# Plus-n excess from forward recoil separation

## Result and conventions

An ion that slows down in a crystal knocks lattice atoms forward. Each displaced atom leaves a vacancy (V) and becomes a self-interstitial (I). The mean interstitial depth therefore exceeds the mean vacancy depth by a shift $d>0$.

Conventions:

- $x$ is depth measured from the midplane between the two mean depths, positive into the crystal.
- $N_F$ is the number of Frenkel pairs per area.
- $\sigma$ is the standard deviation of both profiles.
- Densities are per volume and depend on depth alone. The profiles extend over the whole line; the cut at a surface is treated in the last section.

With the normalised Gaussian

$$g(y)=\frac{1}{\sigma\sqrt{2\pi}}\,e^{-y^2/2\sigma^2}$$

the initial profiles are

$$C_I(x,0)=N_F\,g(x-d/2),\qquad C_V(x,0)=N_F\,g(x+d/2).$$

The error function is $\operatorname{erf}(z)=\frac{2}{\sqrt\pi}\int_0^z e^{-v^2}dv$, and $\operatorname{erfc}=1-\operatorname{erf}$.

**Result.** Complete local recombination of the Frenkel pairs leaves

$$S=N_F\,\operatorname{erf}\!\left(\frac{d}{2\sqrt2\,\sigma}\right)$$

interstitials per area at $x>0$ (deep lobe) and the same number of vacancies per area at $x<0$ (shallow lobe). The interstitials contributed by the implanted atoms themselves are a separate source, added after the two derivations.

## Route A: recombination kinetics at each depth

**Rate law.** Defects at the same depth recombine by mass action with $k>0$, and nothing moves between depths:

$$\frac{\partial C_I}{\partial t}=\frac{\partial C_V}{\partial t}=-k\,C_I C_V .$$

Subtract the two equations. The difference

$$\Delta(x)=C_I(x,t)-C_V(x,t)$$

does not depend on time.

**Solution.** Insert $C_V=C_I-\Delta$:

$$\frac{\partial C_I}{\partial t}=-k\,C_I(C_I-\Delta).$$

Put $w=1/C_I$. Then

$$\frac{\partial w}{\partial t}=-\frac{1}{C_I^2}\frac{\partial C_I}{\partial t}=k(1-\Delta\,w),$$

which is linear. For $\Delta\neq0$,

$$w=\frac1\Delta+\left(\frac{1}{C_I(x,0)}-\frac1\Delta\right)e^{-k\Delta t}.$$

The bracket equals $-C_V(x,0)/[\Delta\,C_I(x,0)]$, so

$$C_I(x,t)=\frac{\Delta}{1-\dfrac{C_V(x,0)}{C_I(x,0)}\,e^{-k\Delta t}} .$$

**Long times.** Three cases:

- $\Delta>0$: the exponential vanishes. $C_I\to\Delta$ and $C_V\to0$.
- $\Delta<0$: the exponential diverges. $C_I\to0$ and $C_V\to-\Delta$.
- $\Delta=0$: here $\partial w/\partial t=k$, so $C_I=C_V=C_I(x,0)/[1+kC_I(x,0)t]\to0$.

**Sign of the difference.** The ratio of the initial Gaussians is

$$\frac{C_V(x,0)}{C_I(x,0)}=\exp\!\left[-\frac{(x+d/2)^2-(x-d/2)^2}{2\sigma^2}\right]=e^{-xd/\sigma^2}.$$

It is below 1 for $x>0$ and above 1 for $x<0$. Hence interstitials survive at $x>0$ and vacancies at $x<0$.

**Deep lobe.** Since $0\le C_I(x,t)\le C_I(x,0)$ and the bound is integrable, dominated convergence allows the long-time limit inside the depth integral:

$$S_I=N_F\int_0^\infty\left[g(x-d/2)-g(x+d/2)\right]dx .$$

Each term is a Gaussian tail:

$$\int_0^\infty g(x\mp d/2)\,dx=\frac12\left[1\pm\operatorname{erf}\!\left(\frac{d}{2\sqrt2\,\sigma}\right)\right].$$

Their difference gives

$$S_I=N_F\,\operatorname{erf}\!\left(\frac{d}{2\sqrt2\,\sigma}\right).$$

**Shallow lobe.** The surviving vacancy density is $-\Delta(x)$ at $x<0$. Because $g$ is even, $\Delta(-x)=-\Delta(x)$. The vacancy integral over $x<0$ therefore equals $S_I$.

## Route B: counting recoils through planes

No rate law is used. The quantity followed is the number of atoms carried forward through a plane.

**Crossings.** Let each recoil start at depth $y$ and stop at $y+d$. The number per area starting in $dy$ is $N_F\,g(y+d/2)\,dy$. This reproduces both initial profiles. A recoil crosses the plane at depth $p$ if $p-d<y<p$, so the number of crossings per area is

$$J(p)=N_F\int_{p-d}^{p}g(y+d/2)\,dy=N_F\int_{p-d/2}^{p+d/2}g(u)\,du .$$

**Bookkeeping.** Sort the recoils by where they start and stop:

- Start and stop beyond $p$: one vacancy and one interstitial beyond $p$, net zero.
- Start and stop before $p$: no defect beyond $p$.
- Cross $p$: one interstitial beyond $p$, its vacancy before $p$.

Therefore

$$J(p)=(\text{interstitials beyond }p)-(\text{vacancies beyond }p).$$

**Invariance.** A recombination event removes one interstitial and one vacancy at the same depth. Both lie beyond $p$ or both lie before it. Thus $J(p)$ keeps its value for every $p$ while recombination runs.

**What each slice retains.** The slice from $p$ to $p+dp$ holds a net number $J(p)-J(p+dp)=-J'(p)\,dp$ of interstitials. Differentiate the integral at its limits:

$$J'(p)=N_F\left[g(p+d/2)-g(p-d/2)\right].$$

For $p>0$, $|p+d/2|>|p-d/2|$. Since $g$ falls with the magnitude of its argument, $J'(p)<0$. For $p<0$ the inequality reverses and $J'(p)>0$. After complete recombination no slice holds both species. Slices at $p>0$ then hold interstitials, and slices at $p<0$ hold vacancies.

**Sum over slices.** $J$ vanishes at $p\to\pm\infty$, because the integration interval has fixed length $d$ and $g$ tends to zero there. Hence

$$S_I=\int_0^\infty\left[-J'(p)\right]dp=J(0),\qquad S_V=\int_{-\infty}^0J'(p)\,dp=J(0).$$

Both lobes contain as many defects as there were recoils through the midplane. With $v=u/(\sqrt2\,\sigma)$,

$$J(0)=N_F\int_{-d/2}^{d/2}g(u)\,du=N_F\,\frac{2}{\sqrt\pi}\int_0^{d/(2\sqrt2\sigma)}e^{-v^2}dv=N_F\,\operatorname{erf}\!\left(\frac{d}{2\sqrt2\,\sigma}\right).$$

**Bounds for a given shift.** On the interval $|u|\le d/2$ the Gaussian lies between its edge value and its peak value. Thus

$$\frac{d}{\sigma\sqrt{2\pi}}\,e^{-d^2/8\sigma^2}\le\frac{S}{N_F}\le\frac{d}{\sigma\sqrt{2\pi}} .$$

As $d/\sigma\to0$ the surviving fraction becomes linear in $d$. As $d/\sigma\to\infty$ the error function tends to 1 and all pairs survive as separated defects.

## What each route assumes

**Shared premises.**

- Gaussian profiles of equal area and equal width, shifted by $d$.
- Recombination removes one interstitial and one vacancy at the same depth.
- Recombination goes to completion before defects move between depths, cluster or reach a sink.
- Defects at the same depth can meet whatever their lateral positions.

**Route A adds** the mass-action law with $k>0$. The limit does not contain $k$. Each depth was solved separately, so $k$ may also depend on depth. The route needs no information about which vacancy belonged to which interstitial.

**Route B adds** a forward jump of the same length $d$ for every recoil. It needs no time law. The equal jump can be relaxed. For any pairing of the same two profiles, let $J_+(p)$ recoils cross forward and $J_-(p)$ backward. Pairs with both members beyond $p$ cancel, so

$$J_+(p)-J_-(p)=N_F\int_p^\infty\left[g(x-d/2)-g(x+d/2)\right]dx .$$

The right side is fixed by the profiles and equals the earlier $J(p)$. With $J=J_+-J_-$ as net crossings, the remaining steps are unchanged.

## Adding the implanted atoms

Let $\Phi$ be the ion dose per area and $\nu=N_F/\Phi$ the number of Frenkel pairs per ion. Premise: each implanted atom takes a lattice site and leaves one self-interstitial at its own depth. Define $n$ as the number of surviving interstitials per ion.

**Counted separately.** If the extra interstitials do not react with the shallow vacancies,

$$n_{\rm sep}=1+\nu\,\operatorname{erf}\!\left(\frac{d}{2\sqrt2\,\sigma}\right).$$

**Included in the recombination.** Let the extra interstitials have the profile $\Phi\,g(x-a)$ with $a>0$. The conserved difference becomes

$$\Delta(x)=\Phi\left\{\nu\left[g(x-d/2)-g(x+d/2)\right]+g(x-a)\right\}.$$

Division by the positive factor $\Phi\,g(x)\,e^{-xd/2\sigma^2}$ gives a function with the same sign:

$$q(x)=\nu\,e^{-d^2/8\sigma^2}\left(e^{xd/\sigma^2}-1\right)+e^{[x(a+d/2)-a^2/2]/\sigma^2}.$$

Both terms increase with $x$. Also $q(0)>0$, and $q$ tends to a negative value as $x\to-\infty$. There is thus one zero $x_0$, and it lies at $x_0<0$. Integration of $\Delta/\Phi$ over $x>x_0$ yields

$$n=\frac{\nu}{2}\left[\operatorname{erf}\frac{x_0+d/2}{\sqrt2\,\sigma}-\operatorname{erf}\frac{x_0-d/2}{\sqrt2\,\sigma}\right]+\frac12\operatorname{erfc}\frac{x_0-a}{\sqrt2\,\sigma}.$$

The integral of $\Delta$ over all depths is $\Phi$. Hence $n-1$ vacancies per ion remain at $x<x_0$.

**Bounds.** For a Frenkel difference $f$ and an added density $e\ge0$,

$$\max(f,0)\le\max(f+e,0)\le\max(f,0)+e .$$

Integrated over depth and divided by $\Phi$, this gives $n_{\rm sep}-1\le n\le n_{\rm sep}$.

## Numbers for a model implant of As in Si

Arsenic enters a model silicon crystal at 50 keV with a dose of 10¹² cm$^{-2}$. The pair number follows from the Norgett–Robinson–Torrens rule, adopted here as a premise of the model:

$$\nu=\frac{2fE}{5E_d},$$

where $E$ is the ion energy, $f$ the fraction spent in displacement cascades and $E_d$ the displacement energy. Assumed parameters:

- $f=$ 0.75 and $E_d=$ 15 eV;
- $\sigma=$ 12 nm and $d=$ 0.1 nm;
- $a=$ 10 nm.

Here $d$ is a difference of mean depths, not the length of an individual jump.

At which depths do interstitials or vacancies survive, and how do the implanted atoms change the two lobes? The plot shows the conserved difference $\Delta/\Phi$ for $\nu=$ 1000 pairs per ion, $\sigma=$ 12 nm, $d=$ 0.1 nm and $a=$ 10 nm; positive values are surviving interstitials, negative values surviving vacancies. The Frenkel pairs alone give two equal and opposite lobes, while the implanted atoms raise the deep lobe, reduce the shallow one and move the sign change slightly to the shallow side.

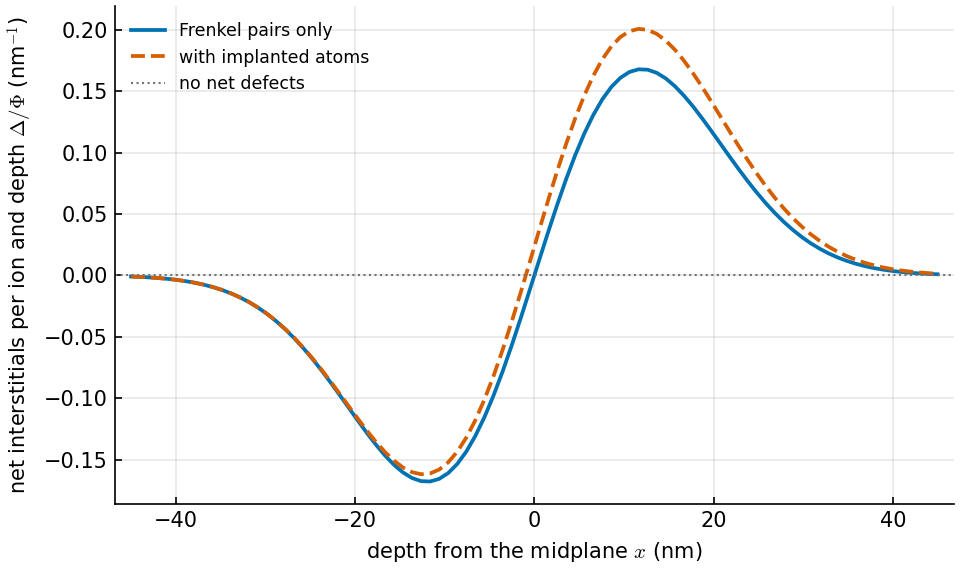

Results of the model:

- $\nu=$ 1000 pairs per ion, hence $N_F=$ 1.00 × 10¹⁵ cm$^{-2}$.
- Surviving fraction $S/N_F=$ 0.00332.
- Frenkel contribution $S/\Phi=$ 3.32 interstitials per ion.
- Counted separately: $n_{\rm sep}=$ 4.32.
- Included in the recombination: the sign change lies 0.952 nm on the shallow side of the midplane, and $n=$ 4.13.
- Interstitials per area in the latter case: 4.13 × 10¹² cm$^{-2}$.

The shift enters through the error function. For other assumed shifts, with the remaining parameters unchanged:

| $d$ (nm) | $S/N_F$ | $S/\Phi$ |
|---|---|---|
| 0.050 | 0.00166 | 1.66 |
| 0.20 | 0.00665 | 6.65 |
| 0.40 | 0.0133 | 13.3 |

## Cut at the surface

Let the surface lie at $x=-z$ with $z>0$, and let $N_F$ still denote the area of each uncut Gaussian. The Frenkel deep lobe occupies $x>0$, so local recombination there leaves the same $S$. The shallow lobe loses the part at $x<-z$:

$$S_V^{\rm cut}=\int_{-z}^{0}J'(p)\,dp=J(0)-J(-z).$$

Since $J$ is even,

$$J(-z)=\frac{N_F}{2}\left[\operatorname{erf}\frac{z+d/2}{\sqrt2\,\sigma}-\operatorname{erf}\frac{z-d/2}{\sqrt2\,\sigma}\right].$$

For an assumed midplane depth $z=$ 26 nm, the cut removes 9.56 % of the shallow Frenkel vacancies and leaves 3.01 per ion. The deep Frenkel contribution remains 3.32 per ion.